# Stokes-vector content of the rotating-compensator harmonics

A beam with Stokes parameters $S_0,S_1,S_2,S_3$ passes a compensator of retardance $d$ at azimuth $C$, then an analyser at zero azimuth, then a detector. The detected intensity $I$ obeys

$$
2I=S_0+S_1\cos^2\tfrac d2+\sin^2\tfrac d2\,\bigl[S_1\cos4C+S_2\sin4C\bigr]+s\,S_3\sin d\,\sin2C ,
$$

where $s=\pm1$ is set by convention. With $d$ and $s$ known, one rotation of the compensator yields all four Stokes parameters if and only if $\sin d\neq0$.

The compensator here is a Fresnel rhomb working in the near infrared. Cover the text below each **Predict** prompt until you have written an answer.

## 1. Conventions

- The beam travels along $+z$, and $x,y,z$ are right-handed. The analyser transmits the $x$ component.
- Azimuths run from $x$ towards $y$. The angle $C$ is the azimuth of the fast axis, whose field component leaves the compensator ahead of the other.
- Fields are real parts of complex amplitudes times $e^{-i\omega t}$. A larger phase of the amplitude then means a later arrival.
- With angle brackets for time averages,

$$
S_0=\langle|E_x|^2+|E_y|^2\rangle,\quad S_1=\langle|E_x|^2-|E_y|^2\rangle,\quad S_2+iS_3=2\langle E_x^*E_y\rangle .
$$

**Predict.** Take $E_x=1$ and $E_y=i$. Which way does the field turn, and what is the sign of $S_3$?

The real fields are $\cos\omega t$ and $\sin\omega t$, so the field turns from $x$ towards $y$. This is counterclockwise for an observer who faces the source. Here $S_3=2$, so positive $S_3$ means counterclockwise. Both derivations below use this choice and find $s=+1$.

Two changes of convention reverse $s$:

- Calling clockwise light positive replaces $S_3$ by $-S_3$.
- Measuring $C$ to the slow axis shifts $C$ by $\pi/2$. This reverses $\sin2C$ and leaves $\cos4C$ and $\sin4C$ as they were.

Making both changes together restores $s=+1$.

## 2. The retardance of the rhomb

Light enters the rhomb at normal incidence, is totally reflected at two parallel faces at internal angle $\theta$, and leaves at normal incidence. The glass has real index $n$ and is isotropic, the outside has index 1, and $n\sin\theta>1$. Write $\gamma=\sqrt{n^2\sin^2\theta-1}$. Fresnel's coefficients for the components parallel and perpendicular to the plane of incidence are

$$
r_\parallel=\frac{\cos\theta-in\gamma}{\cos\theta+in\gamma},\qquad
r_\perp=\frac{n\cos\theta-i\gamma}{n\cos\theta+i\gamma}.
$$

The directions (parallel, perpendicular, propagation) form a right-handed triad before and after each reflection. Both coefficients have modulus 1. Their phases are $-2\arctan(n\gamma/\cos\theta)$ and $-2\arctan(\gamma/(n\cos\theta))$. The perpendicular component is therefore delayed relative to the parallel one by an angle $\delta$ with

$$
\tan\frac\delta2=\frac{\gamma\cos\theta\,(n-1/n)}{\cos^2\theta+\gamma^2}.
$$

Since $\cos^2\theta+\gamma^2=(n^2-1)\sin^2\theta$, this becomes

$$
\tan\frac\delta2=\frac{\cos\theta\sqrt{n^2\sin^2\theta-1}}{n\sin^2\theta}.
$$

Two reflections at parallel faces restore the propagation direction and the triad, and their delays add:

$$
d=2\delta=4\arctan\frac{\cos\theta\sqrt{n^2\sin^2\theta-1}}{n\sin^2\theta}.
$$

The fast axis lies in the plane of incidence.

**Predict.** Where does the wavelength enter this formula?

It enters through $n$. Consider a model rhomb with an assumed internal angle of 54° and assumed indices 1.51 at 900 nm and 1.50 at 1600 nm. Its retardance is 90.61° at the shorter wavelength and 89.49° at the longer one. The two values lie on either side of a quarter wave.

## 3. First derivation: follow the field amplitudes

**Step 1: resolve along the compensator axes.** The incoming components are

$$
E_{\rm fast}=E_x\cos C+E_y\sin C,\qquad E_{\rm slow}=-E_x\sin C+E_y\cos C .
$$

The compensator multiplies them by $e^{-id/2}$ and $e^{+id/2}$. A phase common to both components has no effect on intensity and is dropped.

**Step 2: project on the analyser.** The transmitted amplitude is

$$
E_x'=e^{-id/2}E_{\rm fast}\cos C-e^{id/2}E_{\rm slow}\sin C .
$$

Insert Step 1 and collect terms:

$$
E_x'=\bigl(e^{-id/2}\cos^2C+e^{id/2}\sin^2C\bigr)E_x+\bigl(e^{-id/2}-e^{id/2}\bigr)\sin C\cos C\,E_y .
$$

With $\kappa=\cos(d/2)$ and $\sigma=\sin(d/2)$, this is

$$
E_x'=(\kappa-i\sigma\cos2C)\,E_x-i\sigma\sin2C\,E_y .
$$

**Predict.** The amplitude contains $C$ through $\cos2C$ and $\sin2C$. What is the highest harmonic of $C$ in the intensity?

Intensity is quadratic in the amplitude, and products of these functions reach $4C$.

**Step 3: square and average.** The three contributions to $I=\langle|E_x'|^2\rangle$ are

$$
I=(\kappa^2+\sigma^2\cos^22C)\langle|E_x|^2\rangle+\sigma^2\sin^22C\,\langle|E_y|^2\rangle+X,
$$

$$
X=2\,\mathrm{Re}\bigl[(\kappa+i\sigma\cos2C)(-i\sigma\sin2C)\langle E_x^*E_y\rangle\bigr].
$$

**Step 4: the direct terms.** Use $\kappa^2+\sigma^2\cos^22C=1-\sigma^2\sin^22C$, together with $\langle|E_x|^2\rangle=(S_0+S_1)/2$ and $\langle|E_y|^2\rangle=(S_0-S_1)/2$. Twice the direct terms is

$$
S_0+S_1-2\sigma^2\sin^22C\,S_1=S_0+S_1-\sigma^2(1-\cos4C)S_1 .
$$

Since $1-\sigma^2=\kappa^2$, this equals $S_0+\kappa^2S_1+\sigma^2S_1\cos4C$.

**Step 5: the cross term.** The product of the two brackets in $X$ is $\sigma^2\sin2C\cos2C-i\kappa\sigma\sin2C$, and $\langle E_x^*E_y\rangle=(S_2+iS_3)/2$.

**Predict.** Which part of the product picks out $S_3$?

The imaginary part does, because $(-i)(i)=+1$. Hence

$$
2X=2\sigma^2\sin2C\cos2C\,S_2+2\kappa\sigma\sin2C\,S_3=\sigma^2S_2\sin4C+S_3\sin d\,\sin2C .
$$

**Step 6: add.** Steps 4 and 5 together give

$$
2I=S_0+S_1\cos^2\tfrac d2+\sin^2\tfrac d2\,(S_1\cos4C+S_2\sin4C)+S_3\sin d\,\sin2C ,
$$

which is the stated result with $s=+1$.

## 4. Second derivation: send in test states

This route never writes the amplitude for a general beam. It treats the compensator as a linear map on $\mathbf S=(S_1,S_2,S_3)$ and finds the map from what happens to a few simple beams.

**Step 1: the form of the map.** Output Stokes parameters depend linearly on input ones, and the compensator conserves $S_0$. So

$$
\mathbf S'=M\mathbf S+S_0\mathbf v
$$

for some matrix $M$ and vector $\mathbf v$.

**Step 2: choose three directions.** Linear light of unit intensity at azimuth $\alpha$ has $\mathbf S=(\cos2\alpha,\sin2\alpha,0)$. Define

$$
\mathbf a=(\cos2C,\sin2C,0),\quad \mathbf b=(-\sin2C,\cos2C,0),\quad \mathbf k=(0,0,1).
$$

These belong to linear light along the fast axis, linear light at $\pi/4$ beyond it, and counterclockwise circular light. They are orthonormal.

**Step 3: light along the axes.** Light along the fast axis ($\mathbf a$) or along the slow axis ($-\mathbf a$) has one component, and a delay leaves its polarisation unchanged. Therefore $M\mathbf a+\mathbf v=\mathbf a$ and $-M\mathbf a+\mathbf v=-\mathbf a$. Adding the two equations gives $\mathbf v=0$, and then $M\mathbf a=\mathbf a$.

**Step 4: light shared equally between the axes.** Let the fast and slow components have equal amplitudes, with the slow one delayed by $\beta$. In the compensator's own axes, the definitions of Section 1 give parameters $(0,\cos\beta,\sin\beta)$, so

$$
\mathbf S=\mathbf b\cos\beta+\mathbf k\sin\beta .
$$

The compensator changes $\beta$ to $\beta+d$.

**Predict.** What do $\beta=0$ and $\beta=\pi/2$ tell you about $M$?

They give the two missing images:

$$
M\mathbf b=\mathbf b\cos d+\mathbf k\sin d,\qquad M\mathbf k=-\mathbf b\sin d+\mathbf k\cos d .
$$

The map is a rotation through $d$ about $\mathbf a$.

**Step 5: apply the map to any beam.** Expand $\mathbf S=(\mathbf a\cdot\mathbf S)\mathbf a+(\mathbf b\cdot\mathbf S)\mathbf b+S_3\mathbf k$. The first components of $\mathbf a,\mathbf b,\mathbf k$ are $\cos2C$, $-\sin2C$ and $0$. Hence

$$
S_1'=\cos2C\,(\mathbf a\cdot\mathbf S)-\sin2C\,\bigl[(\mathbf b\cdot\mathbf S)\cos d-S_3\sin d\bigr].
$$

Writing out the scalar products gives

$$
S_1'=S_1(\cos^22C+\cos d\,\sin^22C)+S_2(1-\cos d)\sin2C\cos2C+S_3\sin d\,\sin2C .
$$

**Step 6: sort by harmonic.** The double-angle formulas turn the factor of $S_1$ into

$$
\frac{1+\cos d}{2}+\frac{1-\cos d}{2}\cos4C=\cos^2\tfrac d2+\sin^2\tfrac d2\cos4C ,
$$

and the factor of $S_2$ into $\sin^2(d/2)\sin4C$.

**Step 7: the analyser.** The sum of the $x$ and $y$ intensities behind the compensator is $S_0$, and their difference is $S_1'$. The analyser passes the $x$ intensity, so $2I=S_0+S_1'$. With Step 6 this is again the stated result with $s=+1$.

## 5. Read the Stokes parameters from the harmonics

Write the measured signal as

$$
I(C)=A_0+A_4\cos4C+B_4\sin4C+B_2\sin2C .
$$

**Predict.** Which parameter must be found before $S_0$?

The constant term mixes $S_0$ with $S_1$, so $S_1$ comes first:

$$
S_1=\frac{2A_4}{\sin^2(d/2)},\quad S_2=\frac{2B_4}{\sin^2(d/2)},\quad S_3=\frac{2B_2}{s\sin d},\quad S_0=2A_0-S_1\cos^2\tfrac d2 .
$$

If $\sin d\neq0$, then $\sin(d/2)\neq0$ as well, and every division is allowed. If $\sin d=0$, the signal does not contain $S_3$, and no analysis of it can recover that parameter. This proves both directions of the condition.

**Worked example.** Suppose the model rhomb at 1600 nm gives these made-up readings on a common intensity scale, with $s=+1$:

| $A_0$ | $A_4$ | $B_4$ | $B_2$ |
|---|---|---|---|
| 0.575 | 0.075 | −0.1 | 0.3 |

The formulas return

| $S_0$ | $S_1$ | $S_2$ | $S_3$ |
|---|---|---|---|
| 0.997 | 0.303 | −0.404 | 0.600 |

The degree of polarisation $\sqrt{S_1^2+S_2^2+S_3^2}/S_0$ is 0.786. It does not exceed 1, as a physical beam requires.

**Predict.** You insert the retardance for 900 nm by mistake. Which suffers the larger fractional error, $S_1$ or $S_3$?

The magnitudes of $S_1$ and $S_2$ fall by 1.93 %, whereas $S_3$ changes by 0.00161 %. The reason lies in the slopes at $d=\pi/2$: $\sin d$ is stationary there, whereas $\sin^2(d/2)$ has slope $\tfrac12$.

Retardance $d$ runs from zero to a half wave in the plot, which shows the weights of the $4C$ and $2C$ harmonics in $2I$ for $s=+1$. At a quarter wave the weight of $S_3$ is flat at its maximum, while the weight shared by $S_1$ and $S_2$ is still rising. At a half wave the shared weight is greatest but that of $S_3$ vanishes, so $S_3$ is lost there.

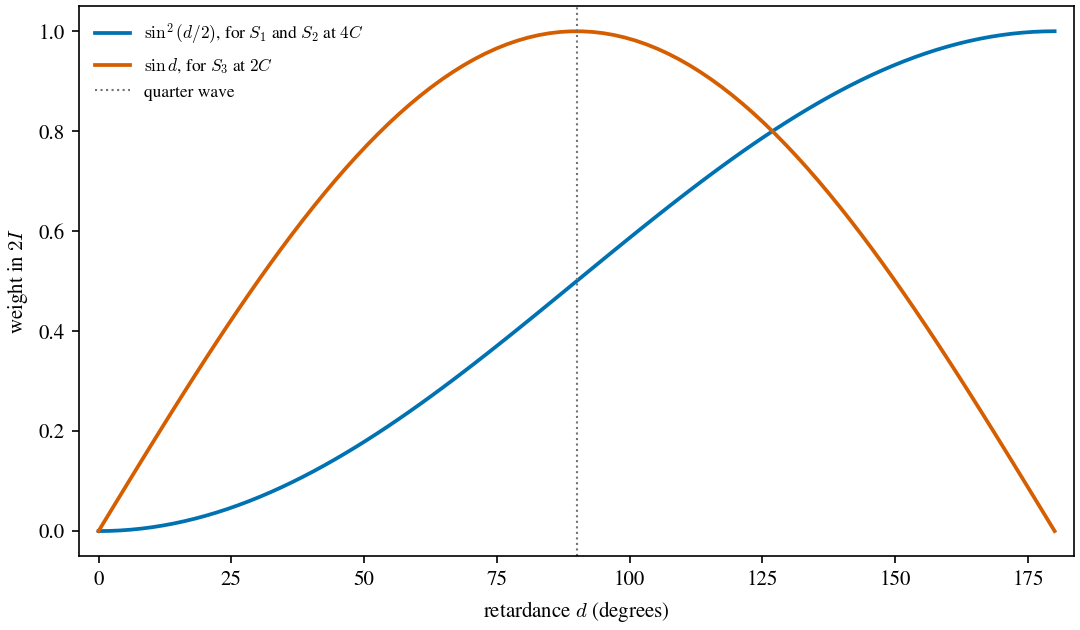

## 6. What each route assumes

**Both routes** use these premises:

- The compensator has two orthogonal linear eigenpolarisations, equal transmission for both, and one retardance $d$ across the detected bandwidth and throughout the rotation. 
- Any common transmission factor is divided out of $I$.
- The analyser is ideal and stays at zero azimuth.
- The detector is linear. The two reflections displace the exit beam sideways, and this displacement turns with the rhomb, so the analyser and detector must respond equally at every position of the beam.
- The incoming Stokes parameters stay constant during the rotation.

**The first route** assumes that complex field amplitudes superpose linearly. It computes the intensity of a general beam from them and averages at the end. Linearity in the Stokes parameters then comes out as a result. Partially polarised light is covered because the averages $\langle E_x^*E_y\rangle$ may take any physical value.

**The second route** assumes at the start that output Stokes parameters are linear in the input ones and that $S_0$ is conserved. It uses the field picture for the test states alone, where a delay either changes nothing or adds to an existing delay. Partially polarised light is covered because the linear map applies to every Stokes vector.